Constant latent heat in the dew temperature of a delivery line

A carrier gas leaves a precursor source saturated at temperature T_b and total pressure P_b. Dilution multiplies the precursor mole fraction by φ ≤ 1, and the mixture is then brought to the line pressure P_l. With a constant molar latent heat L, the dew temperature T_0 of the line follows from

1/T_0 = 1/T_b − (R/L) ln(φP_l/P_b).

Here the assumption of constant L is dropped. The other premises stay: the gas mixture is ideal, the condensed phase is pure precursor, and its molar volume is set to zero. "Condensation" includes deposition as a solid, for which L is the heat of sublimation.

Where the assumption enters

Let p_s(T) be the saturation pressure. The mole fraction at the source outlet is p_s(T_b)/P_b, so the partial pressure in the line is

p = φ [p_s(T_b)/P_b] P_l = r p_s(T_b), with r = φP_l/P_b.

This step is a mole balance and contains no latent heat. The dew temperature T_d is defined by p_s(T_d) = p, or

ln[p_s(T_d)/p_s(T_b)] = ln r.

Under the stated premises the Clausius–Clapeyron equation reads d ln p_s/dT = L(T)/(RT²). Integration from T_b to T_d gives

∫ L(T)/(RT²) dT = ln r.

The assumption enters here: a constant L comes out of the integral, which leaves (L/R)(1/T_b − 1/T_d) and hence the formula for T_0. Since L > 0, p_s rises with T, and a wall with T > T_d keeps the vapour undersaturated.

The first correction

The enthalpies of an ideal vapour and of a condensed phase with zero molar volume depend on temperature alone. Therefore dL/dT = Δc, where Δc is the molar heat capacity of the vapour at constant pressure minus that of the condensed phase. Take Δc as constant and write L_b = L(T_b):

L(T) = L_b + Δc (T − T_b).

The integral then gives

(L_b/R)(1/T_b − 1/T_d) + (Δc/R) g(T_d) = ln r,

g(T) = ln(T/T_b) + T_b/T − 1.

Let T_0 be the constant-heat result evaluated with L = L_b, and set T_d = T_0 + δ. To first order in Δc, the first term changes by L_b δ/(RT_0²), while g may be evaluated at T_0. The two changes must cancel, so

δ = −(Δc T_0²/L_b) g(T_0).

For small cooling θ = T_b − T_0, expansion of g gives g ≈ θ²/(2T_b²), and to leading order in θ

δ ≈ −Δc θ²/(2L_b).

The correction is quadratic in the cooling because L was matched at T_b. The ratio δ/θ is half the fractional increase of L between T_b and T_0. For Δc < 0, L grows on cooling, p_s falls faster, and saturation is reached at a higher temperature. The constant-heat formula then places the dew temperature too low.

Size for a sublimed precursor

Consider trimethylindium sublimed at 25 °C, or 298.15 K, and expanded from 40 to 10 kPa without further dilution, so φ = 1. A model solid represents the precursor, with an assumed heat of sublimation L_b = 60 kJ/mol and an assumed Δc = −40 J/(mol K). The temperatures below belong to this model.

The pressure ratio is r = 0.25. The results are:

Constant-heat dew temperature T_0: 282.00 K
Cooling θ = T_b − T_0: 16.15 K
First-order correction δ: 0.084 K
Leading estimate −Δc θ²/(2L_b): 0.087 K
Shift T_d − T_0 from the full equation with constant Δc: 0.083 K

The first-order correction is 0.52 % of the cooling. Its sign matters for a wall held at T_0. The ratio of the partial pressure to the saturation pressure there is

p/p_s(T_0) = exp[−Δc g(T_0)/R],

which corresponds to a supersaturation of 0.76 %. In this model the wall must be warmer than T_0 by the full shift before the vapour ceases to be supersaturated.

Keeping the simple formula

The quadratic correction can be absorbed into the choice of L. Evaluate the latent heat midway between T_b and T_0:

L_m = L_b − Δc θ/2.

With L_m in place of L_b, the simple formula contains the extra term −(Δc θ/2R)(1/T_b − 1/T). At T = T_0 this equals Δc θ²/(2RT_bT_0), which agrees with (Δc/R) g(T_0) through second order in θ. The remaining error in the dew temperature is therefore of third order in the cooling.

For the model solid, L_m = 60.32 kJ/mol gives a dew temperature of 282.08 K. It differs from the solution of the full equation by 0.0011 K.

How far does the dew temperature rise above T_0 as the line pressure is lowered, and how much of that shift does L_m recover? The plot shows the shift for the model solid with T_b = 298.15 K, P_b = 40 kPa, φ = 1, L_b = 60 kJ/mol and Δc = −40 J/(mol K) held fixed. The shift grows towards low line pressure, where the leading estimate overshoots the full equation, while the simple formula with L_m falls slightly below it and stays closer.

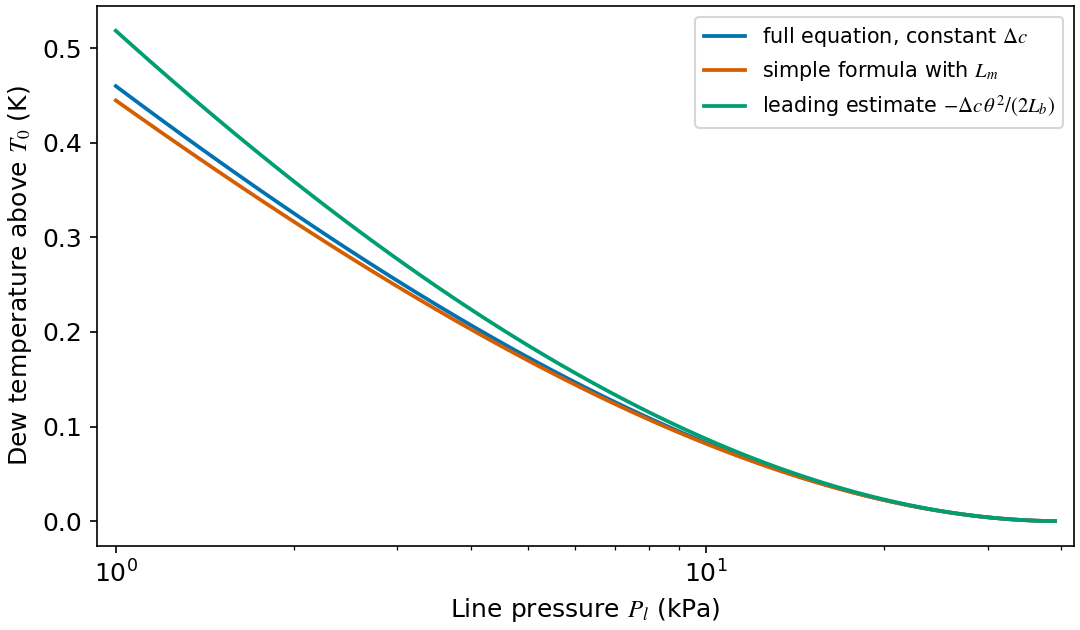

